\section*{Solution key: invariance of plane stress fields under a shift of the elastic moduli}

\subsection*{Question}

A flat body in the $(x_1,x_2)$ plane may contain holes and several perfectly bonded isotropic phases. Tractions are prescribed on its whole boundary, and the net force on the edge of each hole is zero.

\begin{itemize}
\item[(a)] Find how the strain changes if the stress is held fixed while $1/K\to 1/K-c$ and $1/G\to 1/G+c$, with $c$ uniform. [3 marks]
\item[(b)] Show that this change is the strain of a single-valued, continuous displacement. [6 marks]
\item[(c)] Deduce that the shifted body carries the same stress, and that the force condition is needed. [5 marks]
\item[(d)] Deduce the consequences for one-phase bodies, two-phase bodies and perforated sheets. [6 marks]
\item[(e)] Design a photoelastic glass model of a steel plate with a bonded metal insert, and evaluate its stresses. [5 marks]
\end{itemize}

\subsection*{Premises and conventions}

The body is bounded, strains are small and linear elastic, and body forces and stress-free strains are absent. Fields are smooth enough within each phase, up to its edges, for Green's theorem to apply. At an interface the displacement $u_i$ and the traction $t_i=\sigma_{ij}n_j$ are continuous. Tension is positive, indices take the values 1 and 2, and repeated indices are summed.

The two-dimensional bulk and shear moduli $K$ and $G$ are positive and may vary with position. They are defined by
\begin{equation}
\varepsilon_{ij}=\frac{\sigma_{ij}}{2G}+\frac14\left(\frac1K-\frac1G\right)\sigma_{kk}\,\delta_{ij}.
\label{hooke}
\end{equation}
The trace of this law is $K\varepsilon_{kk}=\sigma_{kk}/2$. For $\sigma_{11}$ acting alone, the two-dimensional Young modulus $E=\sigma_{11}/\varepsilon_{11}$ and Poisson ratio $\nu=-\varepsilon_{22}/\varepsilon_{11}$ satisfy
\begin{equation}
\frac4E=\frac1K+\frac1G,\qquad \frac{4\nu}{E}=\frac1G-\frac1K,
\label{young}
\end{equation}
and therefore
\begin{equation}
\frac1K=\frac{2(1-\nu)}{E},\qquad \frac1G=\frac{2(1+\nu)}{E}.
\label{KG}
\end{equation}
In plane stress $E$ and $\nu$ are the ordinary three-dimensional constants. In plane strain they stand for $E_3/(1-\nu_3^2)$ and $\nu_3/(1-\nu_3)$, where the subscript 3 marks the three-dimensional constants.

\subsection*{(a) Strain change at fixed stress}

Let $c$ be one constant for the whole body, chosen so that the new moduli are positive:
\begin{equation}
\frac1{K'}=\frac1K-c>0,\qquad \frac1{G'}=\frac1G+c>0 .
\label{shift}
\end{equation}
Insert these moduli in (\ref{hooke}) with the same $\sigma_{ij}$. The first term gains $c\,\sigma_{ij}/2$. The bracket $1/K-1/G$ changes by $-2c$, so the second term gains $-c\,\sigma_{kk}\delta_{ij}/2$. The sum is
\begin{equation}
\Delta\varepsilon_{ij}=\frac c2\left(\sigma_{ij}-\sigma_{kk}\delta_{ij}\right).
\label{deps}
\end{equation}
In components,
\begin{equation}
\Delta\varepsilon_{11}=-\frac c2\sigma_{22},\qquad
\Delta\varepsilon_{22}=-\frac c2\sigma_{11},\qquad
\Delta\varepsilon_{12}=\frac c2\sigma_{12}.
\label{comp}
\end{equation}
The moduli have dropped out, so (\ref{comp}) has the same form in every phase.

\subsection*{(b) The displacement that produces this strain}

Define a vector $w_i$ through its differentials,
\begin{equation}
dw_1=\sigma_{22}\,dx_1-\sigma_{12}\,dx_2,\qquad
dw_2=-\sigma_{12}\,dx_1+\sigma_{11}\,dx_2 .
\label{dw}
\end{equation}

\textbf{Local integrability.} Within a phase the first form is closed if $\partial_2\sigma_{22}=-\partial_1\sigma_{12}$, and the second if $-\partial_2\sigma_{12}=\partial_1\sigma_{11}$. These are the two equilibrium equations $\partial_j\sigma_{ij}=0$. By Green's theorem the integrals of (\ref{dw}) vanish around any loop that bounds a piece of a single phase.

\textbf{Interfaces.} Along a curve with arc length $s$, take the normal $n=(dx_2/ds,-dx_1/ds)$, which points outward when a region is circled anticlockwise. Then (\ref{dw}) becomes
\begin{equation}
\frac{dw_1}{ds}=-t_2,\qquad \frac{dw_2}{ds}=t_1 .
\label{trac}
\end{equation}
Now take a loop that encloses material of several phases but no hole. Split its interior along the interfaces. Each piece contributes zero. Each interface segment is run through twice in opposite directions, and by (\ref{trac}) the two contributions cancel because the traction is continuous. The integral around the whole loop is therefore zero, and $w_i$ is continuous across interfaces.

\textbf{Holes.} Let an anticlockwise loop enclose one hole, and let $P_i$ be the net force applied to the edge of that hole. The material between edge and loop is in equilibrium, so $P_i+\oint t_i\,ds=0$. With (\ref{trac}),
\begin{equation}
\oint dw_1=P_2,\qquad \oint dw_2=-P_1 .
\label{loop}
\end{equation}
The integral around a general closed curve is a sum of such hole integrals with integer weights. Since each $P_i$ vanishes by premise, $w_i$ is single-valued.

\textbf{Strain.} From (\ref{dw}), $\partial_1w_1=\sigma_{22}$, $\partial_2w_2=\sigma_{11}$ and $\partial_2w_1=\partial_1w_2=-\sigma_{12}$. Comparison with (\ref{comp}) gives
\begin{equation}
\Delta\varepsilon_{ij}=\frac12\left(\partial_i\Delta u_j+\partial_j\Delta u_i\right),\qquad
\Delta u_i=-\frac c2\,w_i .
\label{du}
\end{equation}

\subsection*{(c) The invariance theorem}

Let $\sigma_{ij}$ and $u_i$ solve the original problem. For the shifted body consider the same stress with
\begin{equation}
u_i'=u_i-\frac c2\,w_i .
\label{uprime}
\end{equation}
The stress is in equilibrium and meets the traction conditions on the boundary and at interfaces, since none of these contains the moduli. By (\ref{du}), Hooke's law with the new moduli holds. By part (b), $u_i'$ is continuous and single-valued. The pair is thus a solution for the shifted body.

\textbf{Uniqueness.} Let $\hat\sigma_{ij},\hat\varepsilon_{ij},\hat u_i$ be the difference of two solutions with the same moduli and boundary tractions. The divergence theorem, with cancelling interface terms, gives
\begin{equation}
\int\hat\sigma_{ij}\hat\varepsilon_{ij}\,dA=\oint\hat t_i\hat u_i\,ds=0 .
\label{work}
\end{equation}
By (\ref{hooke}) the integrand on the left is
\begin{equation}
\hat\sigma_{ij}\hat\varepsilon_{ij}=\frac{\hat\sigma_{kk}^2}{4K}+\frac{\hat s_{ij}\hat s_{ij}}{2G},
\qquad \hat s_{ij}=\hat\sigma_{ij}-\tfrac12\hat\sigma_{kk}\delta_{ij}.
\label{energy}
\end{equation}
Both terms are non-negative for positive moduli, so $\hat\sigma_{ij}=0$. The stress of the shifted body is therefore unique, and it equals that of the original body:
\begin{equation}
\sigma_{ij}\left[\frac1K-c,\ \frac1G+c\right]=\sigma_{ij}\left[\frac1K,\ \frac1G\right].
\label{clm}
\end{equation}

\textbf{Need for the force condition.} Suppose that (\ref{clm}) holds for some $c\neq0$. The difference $v_i$ of the two displacements is then single-valued and has the strain (\ref{deps}). In any patch without holes, $v_i+cw_i/2$ has zero strain and is a rigid motion. Neighbouring patches overlap, so following $w_i$ around a hole continues one and the same rigid motion, which returns to its starting value. As $v_i$ returns too, so does $w_i$, and (\ref{loop}) gives $P_i=0$.

\subsection*{(d) Consequences}

\textbf{Common scaling.} If all compliances $1/K$ and $1/G$ are multiplied by one number $\lambda>0$, the old stress with displacement $\lambda u_i$ is a solution. By uniqueness it is the solution. Together with (\ref{clm}), the stress is unchanged by
\begin{equation}
\frac1{K'}=\lambda\left(\frac1K-c\right),\qquad
\frac1{G'}=\lambda\left(\frac1G+c\right).
\label{group}
\end{equation}
Through (\ref{young}) this reads
\begin{equation}
E'=\frac E\lambda,\qquad \nu'=\nu+\frac{cE}2 .
\label{Enu}
\end{equation}

\textbf{One phase.} Given uniform constants $(E,\nu)$ and $(E',\nu')$, the choice $\lambda=E/E'$ and $c=2(\nu'-\nu)/E$ connects them. The in-plane stress of a homogeneous body is therefore independent of both moduli.

\textbf{Two phases.} Label the phases 1 and 2 and define the Dundurs parameters
\begin{equation}
\alpha=\frac{1/E_2-1/E_1}{1/E_2+1/E_1},\qquad
\beta=\frac{1/K_2-1/K_1}{4\,(1/E_1+1/E_2)} .
\label{dundurs}
\end{equation}
With $\kappa=1+2G/K$ one has $\kappa-1=2G/K$ and $\kappa+1=8G/E$, so the same parameters can be written
\begin{equation}
\alpha=\frac{G_1(\kappa_2+1)-G_2(\kappa_1+1)}{G_1(\kappa_2+1)+G_2(\kappa_1+1)},\qquad
\beta=\frac{G_1(\kappa_2-1)-G_2(\kappa_1-1)}{G_1(\kappa_2+1)+G_2(\kappa_1+1)} .
\label{kolosov}
\end{equation}
In (\ref{dundurs}) the shift $c$ cancels from the difference of the $1/K$, and $\lambda$ cancels from both ratios. Conversely, let two material pairs share $\alpha$ and $\beta$. Set $\lambda=E_1/E_1'$. Equal $\alpha$ gives $E_2'=E_2/\lambda$, and equal $\beta$ then gives
\begin{equation}
\frac1{K_2'}-\frac1{K_1'}=\lambda\left(\frac1{K_2}-\frac1{K_1}\right).
\label{diffK}
\end{equation}
The constant $c=1/K_1-1/(\lambda K_1')$ thus satisfies the first relation of (\ref{group}) in both phases, and the second follows from the values of $E'$. For given geometry and tractions, the stress depends on the four moduli through $\alpha$ and $\beta$ alone.

\textbf{Perforated sheet.} Take a homogeneous sheet with traction-free holes, and apply $t_1=Sn_1$, $t_2=0$ on its outer boundary, which encloses the area $\mathcal A$ (holes included). Define the mean strain by
\begin{equation}
\bar\varepsilon_{ij}=\frac1{2\mathcal A}\oint\left(u_in_j+u_jn_i\right)ds
\label{mean}
\end{equation}
over the outer boundary, and set $E^*=S/\bar\varepsilon_{11}$, $\nu^*=-\bar\varepsilon_{22}/\bar\varepsilon_{11}$. The work of the tractions, $\mathcal A S\bar\varepsilon_{11}$, equals the positive integral of $\sigma_{ij}\varepsilon_{ij}$, so $\bar\varepsilon_{11}\neq0$ for $S\neq0$.

On the outer boundary (\ref{trac}) gives $dw_1=0$ and $dw_2=S\,dx_2$, hence $w_1$ is constant and $w_2=Sx_2$ plus a constant. Since $\oint n_i\,ds=0$ and $\oint x_2n_2\,ds=\mathcal A$, the displacement change (\ref{du}) yields
\begin{equation}
\Delta\bar\varepsilon_{11}=0,\qquad \Delta\bar\varepsilon_{22}=-\frac{cS}2 .
\label{dmean}
\end{equation}
The shift thus changes neither $E^*$ nor $E$, while it takes $\nu$ to any other value between $-1$ and $1$. Scaling multiplies $E^*$ and $E$ by the same factor. For a given hole pattern and load direction, $E^*/E$ is therefore independent of $\nu$ and of $E$. Moreover, at fixed $E$, (\ref{dmean}) and (\ref{Enu}) give
\begin{equation}
\nu^{*\prime}-\nu^*=\frac{E^*}{E}\left(\nu'-\nu\right).
\label{nustar}
\end{equation}

\subsection*{(e) Glass model of a steel plate}

A circular steel plate of a wafer-processing chamber has radius $b=40$ mm and carries a bonded concentric metal insert of radius $a=20$ mm. A uniform radial tension $S=10$ MPa acts on the rim, and plane stress holds. The assumed constants are $E_s=200$ GPa, $\nu_s=0.30$ for the steel, $E_i=100$ GPa, $\nu_i=0.35$ for the insert, and $E_g=70$ GPa, $\nu_g=0.22$ for the glass of the model plate.

\textbf{Choice of the model insert.} The plate fixes $\lambda=E_s/E_g$ and $c=2(\nu_g-\nu_s)/E_s$. Applying (\ref{Enu}) to the insert gives
\begin{equation}
E_m=\frac{E_iE_g}{E_s},\qquad
\nu_m=\nu_i+\frac{E_i}{E_s}\left(\nu_g-\nu_s\right).
\label{insert}
\end{equation}
These formulas give $E_m=35.0$ GPa and $\nu_m=0.310$. By part (d), a model of the same size under the same $S$ then has the in-plane stresses of the steel part.

\textbf{Stresses.} Let $K,G,E$ belong to the plate and $K_i$ to the insert. By symmetry the insert carries equal radial and hoop stress $q$, with $K_iu_r=qr/2$. In the plate put
\begin{equation}
\sigma_{rr}=A-\frac{Ba^2}{r^2},\quad
\sigma_{\theta\theta}=A+\frac{Ba^2}{r^2},\quad
u_r=\frac{Ar}{2K}+\frac{Ba^2}{2Gr},
\label{lame}
\end{equation}
which satisfies equilibrium, $d(r\sigma_{rr})/dr=\sigma_{\theta\theta}$, and (\ref{hooke}) with $\varepsilon_{rr}=du_r/dr$, $\varepsilon_{\theta\theta}=u_r/r$. Continuity at $r=a$ and the rim condition require
\begin{equation}
A-B=q,\qquad \frac AK+\frac BG=\frac q{K_i},\qquad A-B\frac{a^2}{b^2}=S .
\label{bc}
\end{equation}
Inserting $A=q+B$ in the second condition gives $B=mq$, and the third then gives $q$:
\begin{equation}
m=\frac E4\left(\frac1{K_i}-\frac1K\right),\qquad
q=\frac{S}{1+m\,(1-a^2/b^2)} .
\label{q}
\end{equation}
The steel part has $m=0.300$. The glass model, evaluated with its own moduli, has $m=0.300$. In both, the insert stress is $q=8.16$ MPa, and the hoop stress in the plate at the interface is $A+B=13.1$ MPa.

\textbf{Optical reading.} At normal incidence the stress-optic law gives a retardation $\delta=Cd\,|\sigma_{\theta\theta}-\sigma_{rr}|$ for thickness $d$. At the interface the stress difference is $A+B-q=4.90$ MPa. With $d=5$ mm and an assumed $C=0.0025$ GPa$^{-1}$, the glass shows $\delta=61.2$ nm.

If the model insert had the modulus $E_m$ but kept the Poisson ratio $\nu_i$, then $m$ would be $0.260$ and the stress difference $4.35$ MPa, which is lower than that of the steel part. Matching the ratio of Young moduli alone does not reproduce the stress here.

The choice of the model insert's Poisson ratio in (\ref{insert}) is illustrated by the stress difference at the interface of the glass model, plotted against that ratio with the insert modulus fixed at $E_m=35.0$ GPa, the glass constants at $E_g=70$ GPa and $\nu_g=0.22$, the radii at $a=20$ mm and $b=40$ mm, and the rim tension at $S=10$ MPa. The curve falls as the ratio rises and crosses the level of the steel part at $\nu_m=0.310$, whereas at the unadjusted value $\nu_i=0.35$ it lies below that level.

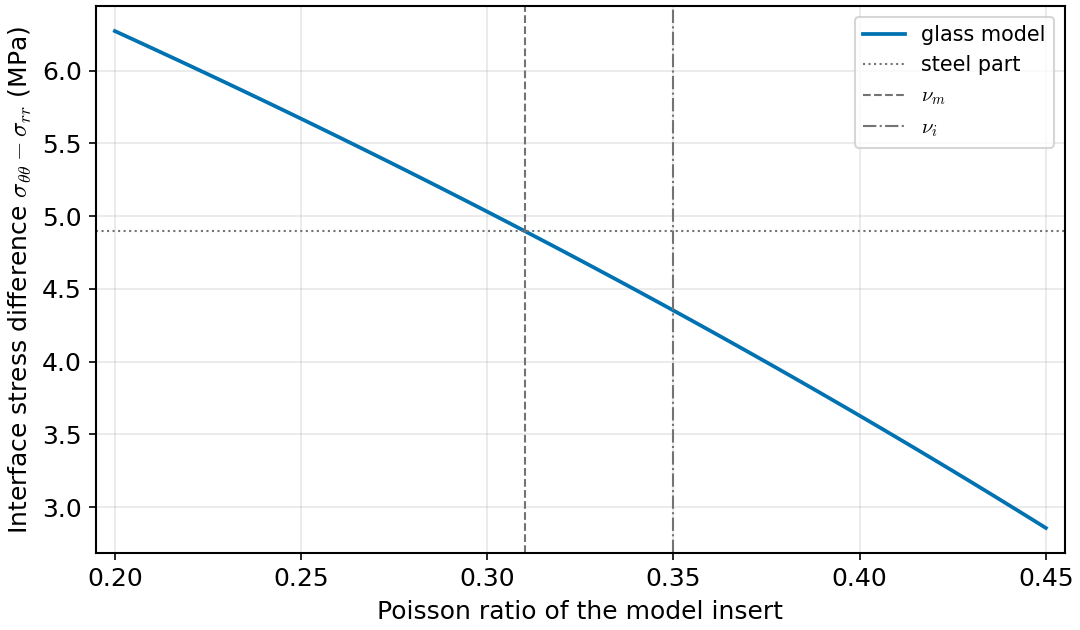

\textbf{Displacement.} The model's displacements are not those of the steel part. For this field $w_r=r\sigma_{rr}$, up to a constant translation, so $w_r=bS$ at the rim. Equation (\ref{uprime}) followed by scaling with $\lambda$ gives
\begin{equation}
u_g(b)=\frac{E_s}{E_g}\left[u_s(b)-\frac{\nu_g-\nu_s}{E_s}\,bS\right].
\label{rim}
\end{equation}
From (\ref{lame}), the steel rim moves outward by $u_s(b)=1.64$ $\mu$m, and (\ref{rim}) gives $u_g(b)=5.16$ $\mu$m for the glass model.